# Gaussian variational bound for a rectangular core

**The result.** A core of refractive index $n_1$ fills the rectangle $|x|<w/2$, $|y|<h/2$. It lies in a uniform cladding of index $n_2<n_1$. With $k_0=2\pi/\lambda$, $\lambda$ the vacuum wavelength, and

$$D=k_0^2(n_1^2-n_2^2),$$

the propagation constant $\beta$ of the fundamental scalar mode satisfies, for every $a>0$ and $b>0$,

$$\beta^2> k_0^2n_2^2+G(a,b),\qquad G(a,b)=D\,\operatorname{erf}\frac{w}{2a}\,\operatorname{erf}\frac{h}{2b}-\frac{1}{2a^2}-\frac{1}{2b^2}. \tag{1}$$

The function $G$ has a maximum if and only if $Dwh>\pi$. The maximum is then unique, and it fixes the best Gaussian of this family. The comments below supply the steps.

## 1. Beside "scalar mode"

The premises are a lossless guide, uniform along $z$, with real indices, and a field $\psi(x,y)\,e^{i(\beta z-\omega t)}$ that obeys the scalar equation

$$\nabla^2\psi+k_0^2n^2(x,y)\,\psi=\beta^2\psi,\qquad \nabla=(\partial_x,\partial_y). \tag{2}$$

Both $\psi$ and $\nabla\psi$ are continuous across the core edge. A guided mode is a square-integrable solution, and the fundamental mode is the one with the largest $\beta^2$. Every statement about $\beta$ below refers to equation (2).

Let $\chi_x(x)=1$ for $|x|<w/2$ and $0$ elsewhere, and let $\chi_y(y)=1$ for $|y|<h/2$ and $0$ elsewhere. Then $k_0^2n^2=k_0^2n_2^2+D\chi_x\chi_y$, and (2) becomes the eigenvalue problem

$$(-\nabla^2-D\chi_x\chi_y)\,\psi=-(\beta^2-k_0^2n_2^2)\,\psi .$$

The largest $\beta^2$ belongs to the lowest eigenvalue of the operator on the left.

## 2. Beside "the fundamental mode": does it exist?

The term $D\chi_x\chi_y$ is bounded and vanishes outside a finite region. By Weyl's theorem the essential spectrum of the operator is therefore $[0,\infty)$. By the min–max theorem a negative lowest eigenvalue exists as soon as one admissible trial function $\varphi$ gives

$$\int\left(D\chi_x\chi_y\varphi^2-|\nabla\varphi|^2\right)dx\,dy>0 .$$

Admissible means that $\varphi$ and $\nabla\varphi$ are square-integrable.

Take $\varphi=\exp[-\tfrac12(r/\ell)^s]$, where $r$ is the distance from the centre, $\ell$ is half the diagonal of the core and $s>0$. With $t=(r/\ell)^s$,

$$\int|\nabla\varphi|^2dx\,dy=2\pi\int_0^\infty\frac{s^2}{4r^2}\,t^2e^{-t}\,r\,dr=\frac{\pi s}{2}\int_0^\infty t\,e^{-t}dt=\frac{\pi s}{2},$$

because $dr/r=dt/(st)$. Inside the core $r\le\ell$, so $\varphi^2\ge e^{-1}$ there. The trial integral is at least $Dwh/e-\pi s/2$, which is positive for $s<2Dwh/(\pi e)$. Every rectangular core with $n_1>n_2$ thus has a fundamental scalar mode, and (1) refers to an existing $\beta$.

The lowest eigenvalue of this operator is simple, and its eigenfunction $\psi_0$ can be chosen strictly positive (the Perron–Frobenius theorem for Schrödinger operators). The next comment uses this positivity.

## 3. Beside "greater than": where the inequality comes from

Let $\varphi$ be a smooth real function that vanishes outside a bounded region. Expand a square:

$$\left|\nabla\varphi-\varphi\frac{\nabla\psi_0}{\psi_0}\right|^2=|\nabla\varphi|^2-\frac{2\varphi\nabla\varphi\cdot\nabla\psi_0}{\psi_0}+\frac{\varphi^2|\nabla\psi_0|^2}{\psi_0^2}.$$

The product rule gives

$$\nabla\cdot\left(\varphi^2\frac{\nabla\psi_0}{\psi_0}\right)=\frac{2\varphi\nabla\varphi\cdot\nabla\psi_0}{\psi_0}+\varphi^2\frac{\nabla^2\psi_0}{\psi_0}-\frac{\varphi^2|\nabla\psi_0|^2}{\psi_0^2}.$$

In the sum of the two lines the mixed terms and the terms in $|\nabla\psi_0|^2$ cancel. Equation (2) turns $\nabla^2\psi_0/\psi_0$ into $\beta^2-k_0^2n^2$. Hence

$$\left|\nabla\varphi-\varphi\frac{\nabla\psi_0}{\psi_0}\right|^2+\nabla\cdot\left(\varphi^2\frac{\nabla\psi_0}{\psi_0}\right)=|\nabla\varphi|^2+(\beta^2-k_0^2n^2)\varphi^2 .$$

Integrate over core and cladding separately. The divergence leaves edge terms that cancel, since $\varphi$, $\psi_0$ and $\nabla\psi_0$ are continuous there. It leaves nothing at large distance, since $\varphi$ vanishes there. Therefore

$$\beta^2\int\varphi^2=\int\left(k_0^2n^2\varphi^2-|\nabla\varphi|^2\right)+\int\left|\nabla\varphi-\varphi\frac{\nabla\psi_0}{\psi_0}\right|^2, \tag{3}$$

with all integrals over $dx\,dy$. The last integral is not negative. Dropping it gives

$$\beta^2\ge\frac{\int\left(k_0^2n^2\varphi^2-|\nabla\varphi|^2\right)dx\,dy}{\int\varphi^2\,dx\,dy}. \tag{4}$$

## 4. Beside "Gaussian": a tail that never reaches zero

A Gaussian does not vanish outside a bounded region, so (4) needs one more step. Multiply the Gaussian by a smooth cut-off $\eta(r/R)$ that equals 1 for $r<R$ and 0 for $r>2R$. The cut function obeys (4). As $R\to\infty$, its integrals of $\varphi^2$, $n^2\varphi^2$ and $|\nabla\varphi|^2$ tend to those of the full Gaussian, because $|\nabla\eta|$ is at most a constant over $R$. The inequality survives the limit.

Equality is excluded. A function that reached equality in (4) would maximise the quotient. Its first variation would vanish, and it would solve (2). For the Gaussian used below, however,

$$\frac{\nabla^2\varphi}{\varphi}=\frac{x^2}{a^4}+\frac{y^2}{b^4}-\frac1{a^2}-\frac1{b^2},$$

which varies over the cladding, whereas (2) demands the constant $\beta^2-k_0^2n_2^2$ there. The sign in (1) is therefore strict.

## 5. Beside the error functions and the factors of 2

The trial function is

$$\varphi=\exp\left(-\frac{x^2}{2a^2}-\frac{y^2}{2b^2}\right),\qquad \varphi^2=e^{-x^2/a^2}\,e^{-y^2/b^2}.$$

The lengths $a$ and $b$ are the half-widths at which $\varphi^2$ has fallen to $1/e$ of its peak. With intensity proportional to $\varphi^2$, the full widths at $1/e^2$ of the peak intensity are $2\sqrt2\,a$ and $2\sqrt2\,b$.

Three integrals are needed. The norm along $x$ is $\int_{-\infty}^{\infty}e^{-x^2/a^2}dx=\sqrt\pi\,a$. The substitution $x=at$ gives the fraction of $\varphi^2$ within the core width:

$$\frac{1}{\sqrt\pi\,a}\int_{-w/2}^{w/2}e^{-x^2/a^2}dx=\frac{2}{\sqrt\pi}\int_0^{w/(2a)}e^{-t^2}dt=\operatorname{erf}\frac{w}{2a}.$$

The argument contains $w/2$ because $w$ is the full width. The derivative is $\partial_x\varphi=-(x/a^2)\varphi$, so the gradient term along $x$ is

$$\frac{1}{\sqrt\pi\,a}\int_{-\infty}^{\infty}\frac{x^2}{a^4}e^{-x^2/a^2}dx=\frac{1}{\sqrt\pi\,a}\cdot\frac{1}{a^4}\cdot\frac{\sqrt\pi\,a^3}{2}=\frac{1}{2a^2}.$$

The $y$ integrals follow by replacing $a,w$ with $b,h$. Since $\varphi^2$ is a product, the fraction inside the rectangle is the product of the two error functions. Insert $k_0^2n^2=k_0^2n_2^2+D\chi_x\chi_y$ into (4). The constant part contributes $k_0^2n_2^2$, the core part contributes $D$ times the fraction inside, and the gradient subtracts $1/(2a^2)+1/(2b^2)$. This is (1).

## 6. Beside "maximising": when is there a maximum?

**Case $Dwh\le\pi$.** For $z>0$ the integrand $e^{-t^2}$ is below 1 on $0<t\le z$, so $\operatorname{erf}z<2z/\sqrt\pi$. Also $1/(2a^2)+1/(2b^2)\ge1/(ab)$, because the difference is $\tfrac12(1/a-1/b)^2$. Together,

$$G(a,b)<\frac{Dwh}{\pi ab}-\frac1{ab}=\frac{1}{ab}\left(\frac{Dwh}{\pi}-1\right)\le0 .$$

Yet $G\to0$ as $a$ and $b$ grow together without limit. The supremum is $0$ and no finite Gaussian attains it. The bound (1) still holds for each $a,b$, but it then lies below $k_0^2n_2^2$, although comment 2 shows that a guided mode exists.

**Case $Dwh>\pi$.** Set $b=a$ and let $a\to\infty$. From $\operatorname{erf}z=2z/\sqrt\pi+O(z^3)$,

$$a^2G(a,a)\to\frac{Dwh}{\pi}-1>0,$$

so $G$ takes some positive value. Let $\varepsilon$ be half of it, and consider the pairs with $G\ge\varepsilon$. They satisfy $1/(2a^2)<D$, which keeps $a$ away from zero. They also satisfy $D\operatorname{erf}[w/(2a)]>\varepsilon$, which keeps $a$ below a finite limit. The same holds for $b$. These pairs form a closed bounded set, on which the continuous function $G$ attains its maximum.

The division into the cases $Dwh\le\pi$ and $Dwh>\pi$ is illustrated by $G(a,a)/D$ against $a/w$ for a square core, $h=w$, with $Dw^2$ held at $\pi$, 5 and 8. At $Dw^2=\pi$ the curve stays below zero and only approaches it as the Gaussian widens. The two stronger cores give a positive maximum at a finite width, and the maximum is higher and lies at a smaller $a/w$ for the larger $Dw^2$.

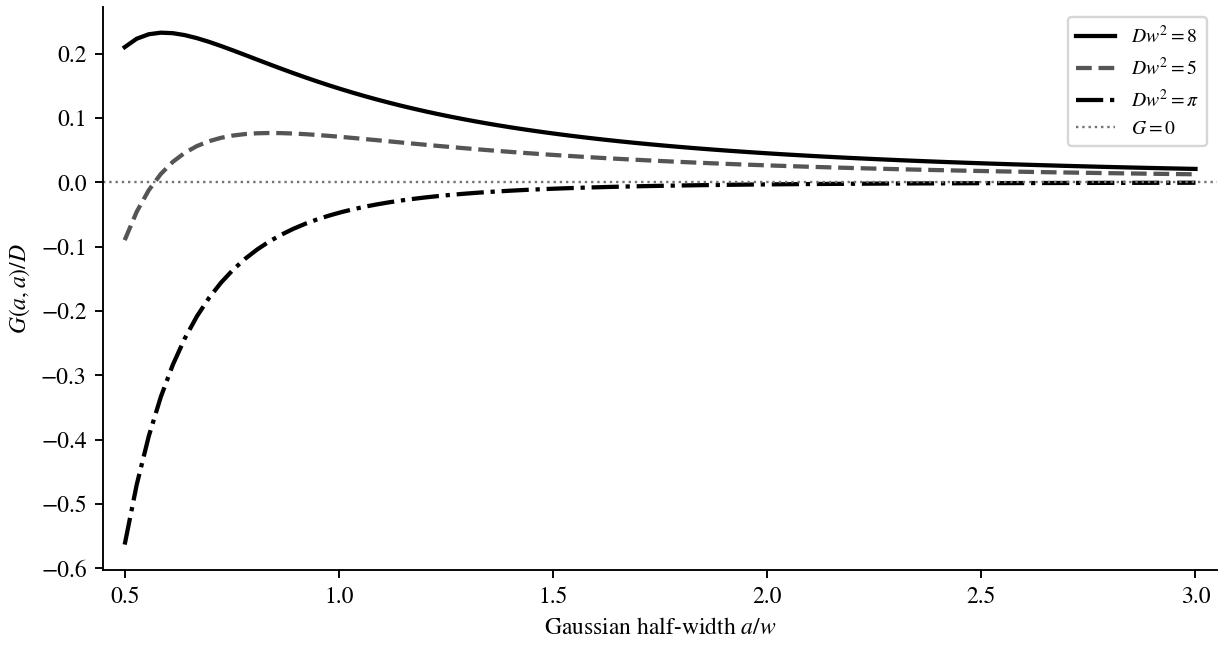

## 7. Beside "the best Gaussian": can there be two?

Use the variables $p=w^2/(4a^2)$ and $q=h^2/(4b^2)$, and write $f(p)=\operatorname{erf}\sqrt p$. Then

$$G=D\,f(p)f(q)-\frac{2p}{w^2}-\frac{2q}{h^2}.$$

The subtracted terms are linear, so the curvature of $G$ comes from the product $f(p)f(q)$. Consider

$$\frac{d}{dp}f^2=\frac{2}{\sqrt\pi}\,\frac{\operatorname{erf}\sqrt p}{\sqrt p}\,e^{-p}.$$

The ratio $\operatorname{erf}(z)/z$ is the mean of the decreasing function $(2/\sqrt\pi)e^{-t^2}$ over $0<t<z$, so it decreases with $z$. The whole derivative is a product of positive decreasing factors and decreases. Hence $(f^2)''=2(f'^2+ff'')<0$, which means

$$f f''<-f'^2<0 .$$

The second derivative of $f(p)f(q)$ with respect to $p$ is $f''(p)f(q)<0$. The determinant of its matrix of second derivatives is

$$f(p)f''(p)\,f(q)f''(q)-f'(p)^2f'(q)^2>0 .$$

So $G$ is strictly concave in $(p,q)$. A strictly concave function has at most one stationary point, and such a point is its global maximum. For $Dwh>\pi$ there is exactly one best pair $(a,b)$.

Moving the Gaussian off centre does not help. For a shift $c>0$ along $x$ the fraction within the width is $\tfrac12\{\operatorname{erf}[(w/2-c)/a]+\operatorname{erf}[(w/2+c)/a]\}$. Its derivative with respect to $c$ is

$$\frac{1}{\sqrt\pi\,a}\left[e^{-(w/2+c)^2/a^2}-e^{-(w/2-c)^2/a^2}\right]<0,$$

while the gradient term does not change. The same argument applies along $y$.

## 8. Beside the stationarity conditions: two equations become one

Differentiating (1) with respect to $a$ gives

$$\frac{\partial G}{\partial a}=-\frac{Dw}{\sqrt\pi\,a^2}\,e^{-w^2/(4a^2)}\operatorname{erf}\frac{h}{2b}+\frac1{a^3}.$$

Setting this and its counterpart in $b$ to zero yields

$$Dwa\,e^{-w^2/(4a^2)}\operatorname{erf}\frac{h}{2b}=\sqrt\pi,\qquad Dhb\,e^{-h^2/(4b^2)}\operatorname{erf}\frac{w}{2a}=\sqrt\pi .$$

With $u=w/(2a)$ and $v=h/(2b)$ they read

$$u\,e^{u^2}=\frac{Dw^2}{2\sqrt\pi}\operatorname{erf}v,\qquad v\,e^{v^2}=\frac{Dh^2}{2\sqrt\pi}\operatorname{erf}u. \tag{5}$$

Square the first and double it: $2u^2e^{2u^2}=D^2w^4\operatorname{erf}^2v/(2\pi)$. The principal Lambert function $W$, defined for positive arguments by $W(z)e^{W(z)}=z$ with $W>0$, solves this:

$$u=\sqrt{\tfrac12\,W\left(\frac{D^2w^4\operatorname{erf}^2v}{2\pi}\right)}. \tag{6}$$

Inserting (6) into the second equation of (5) leaves one equation for $v>0$. The root $v=0$ corresponds to infinite widths and is discarded.

## 9. Beside "bound": a ceiling to go with the floor

Apply (3) to $\varphi=\eta\psi_0$ with the cut-off of comment 4. The last integral becomes $\int\psi_0^2|\nabla\eta|^2$, which tends to zero as $R\to\infty$. With $\int\psi_0^2=1$ this leaves

$$\beta^2-k_0^2n_2^2=\int\left[D\chi_x\chi_y\psi_0^2-(\partial_y\psi_0)^2-(\partial_x\psi_0)^2\right]dx\,dy. \tag{7}$$

Now take a one-dimensional slab of thickness $d$ with strength $U$ in place of $D$. Its lowest mode is $\cos\kappa y$ inside and decays as $e^{-\gamma|y|}$ outside, with $\kappa^2+\gamma^2=U$. Continuity of value and slope gives $\gamma=\kappa\tan X$, where $X=\kappa d/2$. Then $\kappa^2(1+\tan^2X)=U$, or

$$X=\frac{\sqrt U\,d}{2}\cos X,\quad 0<X<\frac{\pi}{2},\qquad \mu(U,d)=\gamma^2=U-\frac{4X^2}{d^2}. \tag{8}$$

The left side of the first equation rises and the right side falls, so the root is unique. This mode is positive, and the argument of comment 3 in one dimension shows that $\int(U\chi g^2-g'^2)\,dy\le\mu(U,d)\int g^2dy$ for every admissible $g$, where $\chi$ marks the slab.

Use this in (7) for each fixed $x$. Where $|x|<w/2$, the first two terms integrate over $y$ to at most $\mu_1\int\psi_0^2dy$ with $\mu_1=\mu(D,h)$. Elsewhere they integrate to at most zero. What remains is a slab problem in $x$ with strength $\mu_1$ and thickness $w$. Hence

$$\beta^2\le k_0^2n_2^2+\mu_2,\qquad \mu_2=\mu(\mu_1,w). \tag{9}$$

## 10. Beside the numbers: a titania-doped silica core at 633 nm

Take a model core of this kind with width $w=$ 3000 nm and height $h=$ 2000 nm at the vacuum wavelength 633 nm. The core index $n_1=$ 1.47 and the cladding index $n_2=$ 1.46 are assumed, so the results are those of the model.

**Condition.** The definition of $D$ gives $Dwh=$ 17.3, which exceeds $\pi$. By comments 6 and 7 there is one best Gaussian.

**Mode size.** The inputs to (5) are $Dw^2=$ 26.0 and $Dh^2=$ 11.5. Equations (5) and (6) give $u=$ 1.266 and $v=$ 1.035. Therefore $a=w/(2u)=$ 1185 nm and $b=h/(2v)=$ 966.5 nm. The full widths at $1/e^2$ of the peak intensity are 3352 nm along $x$ and 2734 nm along $y$. The fraction of $\varphi^2$ inside the core is $\operatorname{erf}u\,\operatorname{erf}v=$ 0.794.

**Index.** Define the effective index by $n_{\text{eff}}=\beta/k_0$ with $\beta>0$. Dividing (1) by $k_0^2$ and taking the positive root gives

$$n_{\text{eff}}>\sqrt{n_2^2+\frac{G(a,b)}{k_0^2}},$$

whose right side is 1.464858. The ceiling (9) gives $n_{\text{eff}}\le$ 1.465086 in the same way. The scalar effective index of the model is thus confined to an interval of width 2.3 × 10⁻⁴, and the best Gaussian supplies its lower end.